\section*{Direct and exchange parts of the second virial coefficient}

\subsection*{Premises and conventions}

A gas of identical particles of mass $m$ occupies a three-dimensional volume $V$ at temperature $T$. With pressure $p$, number density $n$ and $\beta=1/(k_BT)$, the second virial coefficient $B_2$ is defined by
\begin{equation}\label{eq:def}
\beta p=n+B_2n^2+O(n^3).
\end{equation}
The limit $V\to\infty$ is taken first, the expansion about $n=0$ second. $B_2$ is a volume per particle; the molar coefficient is $N_AB_2$. The thermal wavelength of one particle is
\begin{equation}\label{eq:lambda}
\lambda=\left(\frac{2\pi\hbar^2\beta}{m}\right)^{1/2}.
\end{equation}

\begin{itemize}
\item[(P1)] The motion is nonrelativistic and there is no external field. Exchange of two particles multiplies a state by $\varepsilon=+1$ (bosons) or $\varepsilon=-1$ (fermions).
\item[(P2)] Each particle has $g$ internal states of equal energy, taken as zero, with a common chemical potential. For a spin $s$ and no further internal label, $g=2s+1$.
\item[(P3)] The pair interaction is a central potential $v(r)$ times the unit operator on the internal states. It may have a hard core. Outside the core it is bounded and piecewise continuous, and it vanishes beyond a finite range.
\item[(P4)] The relative motion of a pair has neither a bound state nor a resonance at zero energy.
\end{itemize}
(P1)--(P3) give the dependence of $B_2$ on $g$. (P4) enters when $B_2$ is written in terms of phase shifts.

\subsection*{Reduction to a two-body problem}

Let $Z_N$ be the canonical partition function of $N$ particles and $z$ the fugacity. The grand partition function is $\Xi=1+zZ_1+z^2Z_2+\dots$, so
\begin{equation}\label{eq:lnxi}
\beta pV=\ln\Xi=zZ_1+z^2\left(Z_2-\tfrac12Z_1^2\right)+O(z^3).
\end{equation}
Define the large-volume limits
\begin{equation}\label{eq:c}
c_1=\lim_{V\to\infty}\frac{Z_1}{V},\qquad
c_2=\lim_{V\to\infty}\frac{Z_2-\tfrac12Z_1^2}{V}.
\end{equation}
Then $\beta p=c_1z+c_2z^2+O(z^3)$, and $n=z\,\partial(\beta p)/\partial z=c_1z+2c_2z^2+O(z^3)$. Subtraction gives $\beta p-n=-c_2z^2+O(z^3)$. Insert $z=n/c_1+O(n^2)$ and compare with \eqref{eq:def}:
\begin{equation}\label{eq:Bc}
B_2=-\frac{c_2}{c_1^2}.
\end{equation}
By (P2) the one-particle sum is $g$ times the translational one:
\begin{equation}\label{eq:c1}
c_1=g\int\frac{d^3k}{(2\pi)^3}\,e^{-\beta\hbar^2k^2/2m}=\frac{g}{\lambda^3}.
\end{equation}

\subsection*{Trace over the internal states}

The space of two labelled particles is the product of an orbital space and an internal space of dimension $g^2$. Write $\mathrm{Tr}$ for orbital traces and $\mathrm{tr}$ for internal ones. The exchange operator swaps positions and internal labels together, $P=P_{\mathrm{orb}}\otimes P_{\mathrm{int}}$. Since $P^2=1$, the operator $(1+\varepsilon P)/2$ projects onto the states allowed by (P1). $Z_2$ is the trace over the whole product space of this projector times the Boltzmann operator.

By (P3) the Boltzmann operator is $e^{-\beta H}\otimes1$, with the orbital Hamiltonian
\begin{equation}\label{eq:H}
H=H_0+v(|\mathbf r_1-\mathbf r_2|),\qquad
H_0=-\frac{\hbar^2}{2m}\left(\nabla_1^2+\nabla_2^2\right).
\end{equation}
The trace of a tensor product is the product of the traces, so
\begin{equation}\label{eq:Z2}
Z_2=\tfrac12\,(\mathrm{tr}\,1)\,\mathrm{Tr}\,e^{-\beta H}
+\tfrac{\varepsilon}{2}\,(\mathrm{tr}\,P_{\mathrm{int}})\,
\mathrm{Tr}\left(P_{\mathrm{orb}}\,e^{-\beta H}\right).
\end{equation}
In the basis $|\sigma\sigma'\rangle$, with $\sigma,\sigma'=1,\dots,g$,
\begin{equation}\label{eq:inttr}
\mathrm{tr}\,1=g^2,\qquad
\mathrm{tr}\,P_{\mathrm{int}}
=\sum_{\sigma,\sigma'}\langle\sigma\sigma'|\sigma'\sigma\rangle
=\sum_{\sigma,\sigma'}\delta_{\sigma\sigma'}=g.
\end{equation}
Thus all $g^2$ internal pair states contribute to the first term of \eqref{eq:Z2}, and the $g$ states with equal labels contribute to the second. Two labelled free particles have $Z_1^2=g^2\,\mathrm{Tr}\,e^{-\beta H_0}$. Hence
\begin{equation}\label{eq:conn}
Z_2-\tfrac12Z_1^2
=\frac{g^2}{2}\,\mathrm{Tr}\left(e^{-\beta H}-e^{-\beta H_0}\right)
+\frac{\varepsilon g}{2}\,\mathrm{Tr}\left(P_{\mathrm{orb}}\,e^{-\beta H}\right).
\end{equation}

\subsection*{Direct and exchange parts}

Introduce $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf r=\mathbf r_1-\mathbf r_2$. The centre of mass moves freely with mass $2m$. The relative motion has reduced mass $m/2$ and Hamiltonian
\begin{equation}\label{eq:h}
h=h_0+v(r),\qquad h_0=-\frac{\hbar^2}{m}\nabla^2 .
\end{equation}
$P_{\mathrm{orb}}$ leaves $\mathbf R$ fixed and sends $\mathbf r$ to $-\mathbf r$. It is therefore the parity operator $\Pi$ of the relative motion.

Let $G(\mathbf r,\mathbf r')=\langle\mathbf r|e^{-\beta h}|\mathbf r'\rangle$, set to zero inside a hard core, and let $G_0$ be the same kernel for $h_0$. Define two dimensionless traces,
\begin{equation}\label{eq:D}
D=\mathrm{Tr}\left(e^{-\beta h}-e^{-\beta h_0}\right)
=\int d^3r\,\left[G(\mathbf r,\mathbf r)-G_0(\mathbf r,\mathbf r)\right],
\end{equation}
\begin{equation}\label{eq:X}
X=\mathrm{Tr}\left(\Pi\,e^{-\beta h}\right)=\int d^3r\,G(-\mathbf r,\mathbf r).
\end{equation}
Neither contains $g$ or $\varepsilon$. Since $\beta\hbar^2/m=\lambda^2/2\pi$, the free kernel is
\begin{equation}\label{eq:G0}
G_0(\mathbf r,\mathbf r')
=\int\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot(\mathbf r-\mathbf r')}e^{-\lambda^2k^2/2\pi}
=\frac{1}{2^{3/2}\lambda^3}\exp\left(-\frac{\pi|\mathbf r-\mathbf r'|^2}{2\lambda^2}\right).
\end{equation}
For $v=0$ one has $D=0$, while $X$ takes the value
\begin{equation}\label{eq:X0}
X_0=\frac{1}{2^{3/2}\lambda^3}\int d^3r\,e^{-2\pi r^2/\lambda^2}=\frac18 .
\end{equation}

For a potential obeying (P3) the Feynman--Kac formula holds:
\begin{equation}\label{eq:FK}
G(\mathbf r,\mathbf r')=G_0(\mathbf r,\mathbf r')
\left\langle\exp\left(-\int_0^\beta v(|\mathbf r(u)|)\,du\right)\right\rangle .
\end{equation}
The average runs over Brownian paths $\mathbf r(u)$ from $\mathbf r'$ to $\mathbf r$; paths that enter a hard core count zero. For end points outside the core the average is positive. It is at most $e^{-\beta v_{\min}}$, where $v_{\min}$ is the infimum of $v$. With \eqref{eq:X0},
\begin{equation}\label{eq:Xbound}
0<X\le\tfrac18\,e^{-\beta v_{\min}} .
\end{equation}
The integrand of $D$ comes from closed paths that reach the range of $v$, and their probability falls off as a Gaussian at large $r$. Both integrals therefore converge. The walls alter \eqref{eq:conn} by a surface term, which drops out of the limit \eqref{eq:c}.

The centre-of-mass trace is that of a free particle with thermal wavelength $\lambda/\sqrt2$, namely $2^{3/2}V/\lambda^3$. So \eqref{eq:conn} gives
\begin{equation}\label{eq:c2}
c_2=\frac{\sqrt2}{\lambda^3}\left(g^2D+\varepsilon gX\right).
\end{equation}
Insert \eqref{eq:c1} and \eqref{eq:c2} in \eqref{eq:Bc}:
\begin{equation}\label{eq:main}
\boxed{\,B_2=B_{\mathrm{dir}}+\frac{B_{\mathrm{exch}}}{g}\,},\qquad
B_{\mathrm{dir}}=-\sqrt2\,\lambda^3D,\qquad
B_{\mathrm{exch}}=-\varepsilon\sqrt2\,\lambda^3X .
\end{equation}
In this convention $B_{\mathrm{exch}}$ carries the sign of the statistics and includes the ideal-gas exchange term. Three consequences:
\begin{itemize}
\item $B_{\mathrm{dir}}$ is the same for bosons and fermions. It is the coefficient obtained by dropping $P$ from the projector and keeping the factor $1/2$: Boltzmann statistics with quantum dynamics. It is also the limit of $B_2$ for $g\to\infty$.
\item The factor $1/g=g/g^2$ is the probability that two particles drawn independently have the same internal label.
\item By \eqref{eq:Xbound}, $B_{\mathrm{exch}}$ is negative for bosons and positive for fermions, for every potential obeying (P3). If $v\ge0$, its magnitude is at most the ideal-gas value $\sqrt2\,\lambda^3X_0=\lambda^3/2^{5/2}$.
\end{itemize}

\subsection*{Even and odd parts; the weights}

For $g=1$ the projector is $(1+\varepsilon\Pi)/2$. A relative wave function of angular momentum $l$ has parity $(-1)^l$, so spinless bosons keep even $l$ and spinless fermions odd $l$. Call their second virial coefficients $B_{\mathrm{even}}$ and $B_{\mathrm{odd}}$, both taken at the same $m$, $v$ and $T$ as the gas under study. Setting $g=1$ and $\varepsilon=\pm1$ in \eqref{eq:main},
\begin{equation}\label{eq:evenodd}
B_{\mathrm{even}}=-\sqrt2\,\lambda^3(D+X),\qquad
B_{\mathrm{odd}}=-\sqrt2\,\lambda^3(D-X).
\end{equation}
Since $X>0$, $B_{\mathrm{even}}<B_{\mathrm{odd}}$. The sum and the difference give
\begin{equation}\label{eq:direx}
B_{\mathrm{dir}}=\tfrac12\left(B_{\mathrm{even}}+B_{\mathrm{odd}}\right),\qquad
B_{\mathrm{exch}}=\tfrac{\varepsilon}{2}\left(B_{\mathrm{even}}-B_{\mathrm{odd}}\right).
\end{equation}
Put these back into \eqref{eq:main} and collect terms:
\begin{equation}\label{eq:weights}
B_2=w_{\mathrm{even}}B_{\mathrm{even}}+w_{\mathrm{odd}}B_{\mathrm{odd}},\qquad
w_{\mathrm{even}}=\frac{g+\varepsilon}{2g},\qquad
w_{\mathrm{odd}}=\frac{g-\varepsilon}{2g}.
\end{equation}
The weights are nonnegative, their sum is $1$ and their difference is $\varepsilon/g$. For $g=2s+1$,
\begin{equation}\label{eq:spin}
(w_{\mathrm{even}},w_{\mathrm{odd}})=
\begin{cases}
\left(\dfrac{s+1}{2s+1},\ \dfrac{s}{2s+1}\right)&\text{bosons},\\
\left(\dfrac{s}{2s+1},\ \dfrac{s+1}{2s+1}\right)&\text{fermions}.
\end{cases}
\end{equation}
Spin-$1/2$ fermions have the weights $(1/4,3/4)$ and spin-$1$ bosons $(2/3,1/3)$.

The weights count internal states. By \eqref{eq:inttr}, the projectors $(1\pm P_{\mathrm{int}})/2$ have traces $g(g\pm1)/2$. These are the numbers of symmetric and antisymmetric internal pair states, making up the fractions $(g\pm1)/(2g)$ of all $g^2$. For bosons a symmetric internal state requires even $l$ and an antisymmetric one odd $l$. For fermions the assignment is reversed. This reproduces \eqref{eq:weights}.

The same count can be made with the total spin $S=0,1,\dots,2s$ of the pair. By the symmetry of the Clebsch--Gordan coefficients, $P_{\mathrm{int}}=(-1)^{2s-S}$ on the multiplet $S$. By the spin--statistics theorem, $\varepsilon=(-1)^{2s}$. The condition $(-1)^l(-1)^{2s-S}=\varepsilon$ then says that $l+S$ is even. The multiplets with even $S$ contain
\begin{equation}\label{eq:Scount}
\sum_{S\ \mathrm{even}}(2S+1)=
\begin{cases}
(s+1)(2s+1)&\text{integer }s,\\
s(2s+1)&\text{half-odd-integer }s
\end{cases}
\end{equation}
states. Division by $(2s+1)^2$ gives $w_{\mathrm{even}}$ of \eqref{eq:spin}.

\subsection*{Partial waves}

Because $v$ is central, $h$ splits into radial Hamiltonians $h_l$, each occurring $2l+1$ times, and on each of them $\Pi=(-1)^l$. Let $Q_l$ be the radial trace of $e^{-\beta h_l}$ minus its value for $v=0$. Subtract the free trace from $X$ and add it back using \eqref{eq:X0}:
\begin{equation}\label{eq:DXl}
D=\sum_{l=0}^\infty(2l+1)Q_l,\qquad
X=\frac18+\sum_{l=0}^\infty(-1)^l(2l+1)Q_l .
\end{equation}

To evaluate $Q_l$, enclose the relative motion in a large sphere of radius $L$. At energy $\hbar^2k^2/m$ the radial function behaves at large $r$ as $\sin(kr-l\pi/2+\delta_l)/r$. This defines the phase shift $\delta_l(k)$, taken continuous in $k$. The function must vanish at $r=L$, so for large $L$
\begin{equation}\label{eq:box}
kL-\frac{l\pi}{2}+\delta_l(k)=\nu\pi,\qquad\nu\ \text{an integer}.
\end{equation}
The number of levels per unit $k$ is $(L+d\delta_l/dk)/\pi$, against $L/\pi$ for free motion. By (P4), $\delta_l(0)$ is a whole multiple of $\pi$; this renumbers the levels and leaves no extra term at threshold. Bound states, of energies $E_{bl}<0$, have no free counterpart and are added separately. For $L\to\infty$ the result is the Beth--Uhlenbeck formula
\begin{equation}\label{eq:BU}
Q_l=\sum_be^{-\beta E_{bl}}
+\frac1\pi\int_0^\infty\frac{d\delta_l}{dk}\,e^{-\lambda^2k^2/2\pi}\,dk .
\end{equation}

Write $\Sigma_{\mathrm{even}}$ and $\Sigma_{\mathrm{odd}}$ for the sums of $(2l+1)Q_l$ over even and over odd $l$. By \eqref{eq:DXl}, $D+X=1/8+2\Sigma_{\mathrm{even}}$ and $D-X=-1/8+2\Sigma_{\mathrm{odd}}$. Then \eqref{eq:evenodd} becomes
\begin{equation}\label{eq:Beo}
B_{\mathrm{even}}=-\frac{\lambda^3}{2^{5/2}}-2^{3/2}\lambda^3\,\Sigma_{\mathrm{even}},\qquad
B_{\mathrm{odd}}=\frac{\lambda^3}{2^{5/2}}-2^{3/2}\lambda^3\,\Sigma_{\mathrm{odd}},
\end{equation}
and \eqref{eq:weights} becomes
\begin{equation}\label{eq:Bfull}
B_2=-\frac{\varepsilon\lambda^3}{2^{5/2}g}
-2^{3/2}\lambda^3\left(w_{\mathrm{even}}\Sigma_{\mathrm{even}}+w_{\mathrm{odd}}\Sigma_{\mathrm{odd}}\right).
\end{equation}
The first term is the coefficient of the ideal quantum gas. In the second, the bound and the scattering states of a given $l$ carry the same weight. The wave $l=0$ drops out for fermions with $g=1$. For spin-$1/2$ fermions it enters with a quarter of its weight for spinless bosons.

\subsection*{Frozen mixtures}

Replace (P2) by the following premise.
\begin{itemize}
\item[(P2$'$)] The internal states fall into species $a$, each with $g_a$ states of energy $e_a$. The species do not interconvert, so each has its own chemical potential $\mu_a$ and a prescribed mole fraction $x_a$. The mass $m$ and the potential $v$ are the same for all.
\end{itemize}
Put $z_a=e^{\beta(\mu_a-e_a)}$, and let $\hat z$ be the internal one-particle operator with eigenvalue $z_a$ on species $a$. In $\Xi$ the one-particle term now carries $\mathrm{tr}\,\hat z=\sum_ag_az_a$, and the two-particle term carries the operator $\hat z\otimes\hat z$. The traces \eqref{eq:inttr} are replaced by
\begin{equation}\label{eq:mixtr}
\mathrm{tr}(\hat z\otimes\hat z)=\Big(\sum_ag_az_a\Big)^2,\qquad
\mathrm{tr}\left[P_{\mathrm{int}}(\hat z\otimes\hat z)\right]=\sum_ag_az_a^2 .
\end{equation}
The orbital traces are unchanged. To second order in the fugacities, $\beta p=f_1+f_2$ with
\begin{equation}\label{eq:f12}
f_1=\frac{1}{\lambda^3}\sum_ag_az_a,\qquad
f_2=\frac{\sqrt2}{\lambda^3}\Big[D\Big(\sum_ag_az_a\Big)^2+\varepsilon X\sum_ag_az_a^2\Big].
\end{equation}
The densities are $n_a=z_a\,\partial(\beta p)/\partial z_a$. Since $f_1$ and $f_2$ are homogeneous of degrees $1$ and $2$, Euler's theorem gives $n=f_1+2f_2$, so $\beta p-n=-f_2$ to this order. In $f_2$ insert the leading-order fugacities $z_a=x_an\lambda^3/g_a$ and use $\sum_ax_a=1$:
\begin{equation}\label{eq:mix}
\boxed{\,B_2=B_{\mathrm{dir}}+\frac{B_{\mathrm{exch}}}{g_{\mathrm{eff}}}\,},\qquad
\frac{1}{g_{\mathrm{eff}}}=\sum_a\frac{x_a^2}{g_a}.
\end{equation}
Each state of species $a$ is occupied with probability $x_a/g_a$, so $1/g_{\mathrm{eff}}$ is again the probability of equal internal labels. Equation \eqref{eq:mix} has the form of \eqref{eq:main}; hence \eqref{eq:weights} and \eqref{eq:Bfull} hold with $g$ replaced by $g_{\mathrm{eff}}$.

Equivalently, $B_2=\sum_{a,a'}x_ax_{a'}B_{aa'}$, with
\begin{equation}\label{eq:pairs}
B_{aa}=B_{\mathrm{dir}}+\frac{B_{\mathrm{exch}}}{g_a},\qquad
B_{aa'}=B_{\mathrm{dir}}\quad(a\ne a').
\end{equation}
An unlike pair has no exchange part and weights even and odd $l$ by $1/2$ each.

\subsection*{Illustration: a model of normal hydrogen}

\paragraph{Internal states.}
The model H$_2$ molecule consists of two electrons and two nuclei, all fermions of spin $1/2$. Exchanging two molecules exchanges four pairs of fermions, so $\varepsilon=+1$. Assume a nondegenerate electronic and vibrational state that is even under interchange of the two nuclei. That interchange multiplies a rotational state of angular momentum $J$ by $(-1)^J$, and the total state must change sign. The antisymmetric nuclear singlet, $I=0$, therefore goes with even $J$ (para), and the symmetric triplet, $I=1$, with odd $J$ (ortho).

Assume that each species stays in its lowest rotational level, $J=0$ or $J=1$, and that all pairs interact through one spherical potential obeying (P3). Such a potential acts neither on the nuclear spin nor on the orientation of a molecule. Both projections are then internal labels, and $g_a=(2I+1)(2J+1)$:
\begin{equation}\label{eq:gH2}
g_{\mathrm{para}}=1,\qquad g_{\mathrm{ortho}}=9 .
\end{equation}
Normal hydrogen is defined as the frozen mixture with $x_{\mathrm{ortho}}=3/4$ and $x_{\mathrm{para}}=1/4$. By \eqref{eq:mix} and \eqref{eq:weights},
\begin{equation}\label{eq:geff}
\frac{1}{g_{\mathrm{eff}}}=\left(\frac14\right)^2+\frac19\left(\frac34\right)^2=\frac18,
\end{equation}
\begin{equation}\label{eq:normal}
B_{\mathrm{normal}}=B_{\mathrm{dir}}+\tfrac18B_{\mathrm{exch}}
=\tfrac{9}{16}B_{\mathrm{even}}+\tfrac{7}{16}B_{\mathrm{odd}} .
\end{equation}
Counting pairs by \eqref{eq:pairs} gives the same weight. Para--para, para--ortho and ortho--ortho pairs occur with probabilities $1/16$, $6/16$ and $9/16$ and have even-$l$ weights $1$, $1/2$ and $5/9$; the average is $(1+3+5)/16=9/16$. Since $B_{\mathrm{exch}}<0$ for bosons, every such potential gives
\begin{equation}\label{eq:order}
B_{\mathrm{para}}<B_{\mathrm{normal}}<B_{\mathrm{ortho}}<B_{\mathrm{dir}},
\end{equation}
where $B_{\mathrm{para}}$ and $B_{\mathrm{ortho}}$ belong to the pure species.

\paragraph{Potential.}
Take hard spheres of diameter $d$: $v=\infty$ for $r<d$ and $v=0$ beyond. There are no bound states, and (P4) holds. Outside the core the radial function is $j_l(kr)\cos\delta_l-y_l(kr)\sin\delta_l$, with the spherical Bessel functions $j_l$ and $y_l$ and the sign convention $y_0(\xi)=-\cos\xi/\xi$. It vanishes at $r=d$, so $\tan\delta_l=j_l(\xi)/y_l(\xi)$ with $\xi=kd$. Differentiate and use the Wronskian $j_ly_l'-j_l'y_l=1/\xi^2$:
\begin{equation}\label{eq:ddelta}
\frac{d\delta_l}{d\xi}=-\frac{1}{M_l(\xi)},\qquad
M_l(\xi)=\xi^2\left[j_l(\xi)^2+y_l(\xi)^2\right].
\end{equation}
The squared modulus of the spherical Hankel function is a finite sum, which gives
\begin{equation}\label{eq:M}
M_l(\xi)=\sum_{q=0}^{l}\frac{(l+q)!\,(2q)!}{(l-q)!\,(q!)^2}\,\frac{1}{(2\xi)^{2q}} .
\end{equation}
Thus $M_0=1$, $M_1=1+\xi^{-2}$ and $M_2=1+3\xi^{-2}+9\xi^{-4}$. Equation \eqref{eq:BU} becomes
\begin{equation}\label{eq:Qhs}
Q_l=-\frac1\pi\int_0^\infty\frac{e^{-\tau\xi^2}}{M_l(\xi)}\,d\xi,\qquad
\tau=\frac{\lambda^2}{2\pi d^2}.
\end{equation}
In particular $Q_0=-1/(2\sqrt{\pi\tau})$ and $Q_1=Q_0+\tfrac12e^{\tau}\,\mathrm{erfc}\sqrt\tau$.

\paragraph{Truncation of the sums.}
All terms of \eqref{eq:M} are positive, and the last is $[(2l-1)!!]^2\xi^{-2l}$. Replacing $M_l$ by this term in \eqref{eq:Qhs} leaves a Gaussian moment and gives, for $l\ge1$,
\begin{equation}\label{eq:tl}
(2l+1)|Q_l|\le t_l=\frac{2l+1}{2\sqrt{\pi\tau}\,(2\tau)^l\,(2l-1)!!} .
\end{equation}
The ratio $\rho_l=t_{l+1}/t_l=(2l+3)/[2\tau(2l+1)^2]$ decreases to zero, so the sums converge absolutely. The weights are at most $1$. If $\rho_5<1$, comparison with a geometric series shows that stopping at $l=4$ changes \eqref{eq:Beo} or \eqref{eq:Bfull} by at most
\begin{equation}\label{eq:err}
\Delta B=2^{3/2}\lambda^3\,\frac{t_5}{1-\rho_5}.
\end{equation}

\paragraph{Numbers.}
Take $m=2.016$ amu, $T=1$ K and an assumed diameter $d=0.3$ nm. The values below are those of this model. Equations \eqref{eq:lambda} and \eqref{eq:Qhs} give $\lambda=1.23$ nm and $\tau=2.67$, and quadrature gives
\begin{center}
\begin{tabular}{cr}
$l$ & $(2l+1)Q_l$\\
\hline
0 & $-0.172525$\\
1 & $-0.066384$\\
2 & $-0.007299$\\
3 & $-0.000403$\\
4 & $-0.000014$
\end{tabular}
\end{center}
Here $\rho_5=0.020$, and the truncation bound is $N_A\Delta B=0.0015$ cm$^3$/mol. The sums are $\Sigma_{\mathrm{even}}=-0.17984$ and $\Sigma_{\mathrm{odd}}=-0.06679$. With $N_A\lambda^3=1119.5$ cm$^3$/mol, \eqref{eq:Beo} gives
\begin{equation}\label{eq:num1}
N_AB_{\mathrm{even}}=371.5\ \mathrm{cm^3/mol},\qquad
N_AB_{\mathrm{odd}}=409.4\ \mathrm{cm^3/mol},
\end{equation}
and \eqref{eq:direx} gives
\begin{equation}\label{eq:num2}
N_AB_{\mathrm{dir}}=390.5\ \mathrm{cm^3/mol},\qquad
N_AB_{\mathrm{exch}}=-18.9\ \mathrm{cm^3/mol}.
\end{equation}
The exchange trace is $X=0.0119$, between $0$ and $1/8$ as \eqref{eq:Xbound} requires for $v\ge0$. The core reduces the exchange part to the fraction $8X=0.096$ of its ideal-gas value. Weighting by \eqref{eq:weights}:
\begin{center}
\begin{tabular}{lcccc}
gas & $g_{\mathrm{eff}}$ & $w_{\mathrm{even}}$ & $w_{\mathrm{odd}}$ & $N_AB_2$ (cm$^3$/mol)\\
\hline
para & 1 & 1 & 0 & $371.5$\\
normal & 8 & 9/16 & 7/16 & $388.1$\\
ortho & 9 & 5/9 & 4/9 & $388.3$
\end{tabular}
\end{center}
The values follow the order \eqref{eq:order}. In the normal mixture exchange contributes $N_AB_{\mathrm{exch}}/8=-2.4$ cm$^3$/mol. At the same mass, potential and temperature, the normal mixture and the para gas differ through their weights by
\begin{equation}\label{eq:diff}
N_A\left(B_{\mathrm{normal}}-B_{\mathrm{para}}\right)=-\tfrac78N_AB_{\mathrm{exch}}
=16.6\ \mathrm{cm^3/mol}.
\end{equation}

At which temperatures do the weights matter? The plot shows $B_{\mathrm{odd}}$, $B_{\mathrm{dir}}$, $B_{\mathrm{normal}}$ and $B_{\mathrm{para}}=B_{\mathrm{even}}$ in units of $\lambda^3$ against $T$, for hard spheres with $m=2.016$ amu and $d=0.3$ nm, summed up to $l=4$. On cooling, the outer curves move apart toward the ideal-gas values $\pm2^{-5/2}$; on warming, the core suppresses exchange and all four draw together, with the normal mixture always one eighth of the way from $B_{\mathrm{dir}}$ to $B_{\mathrm{para}}$.

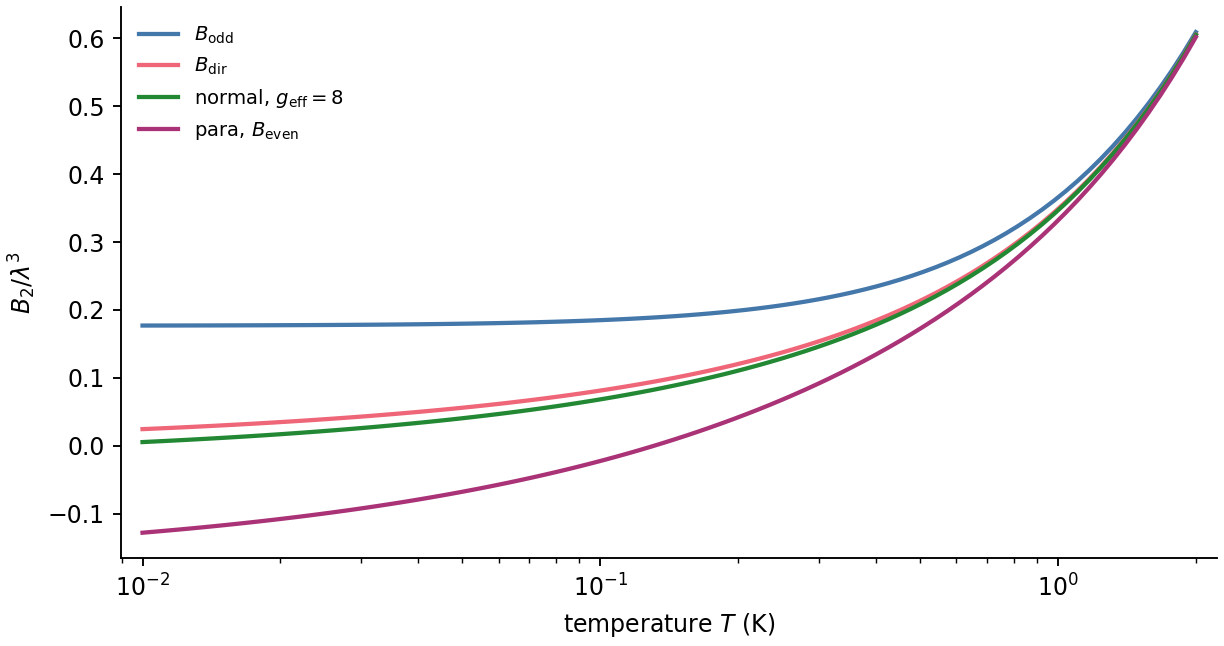

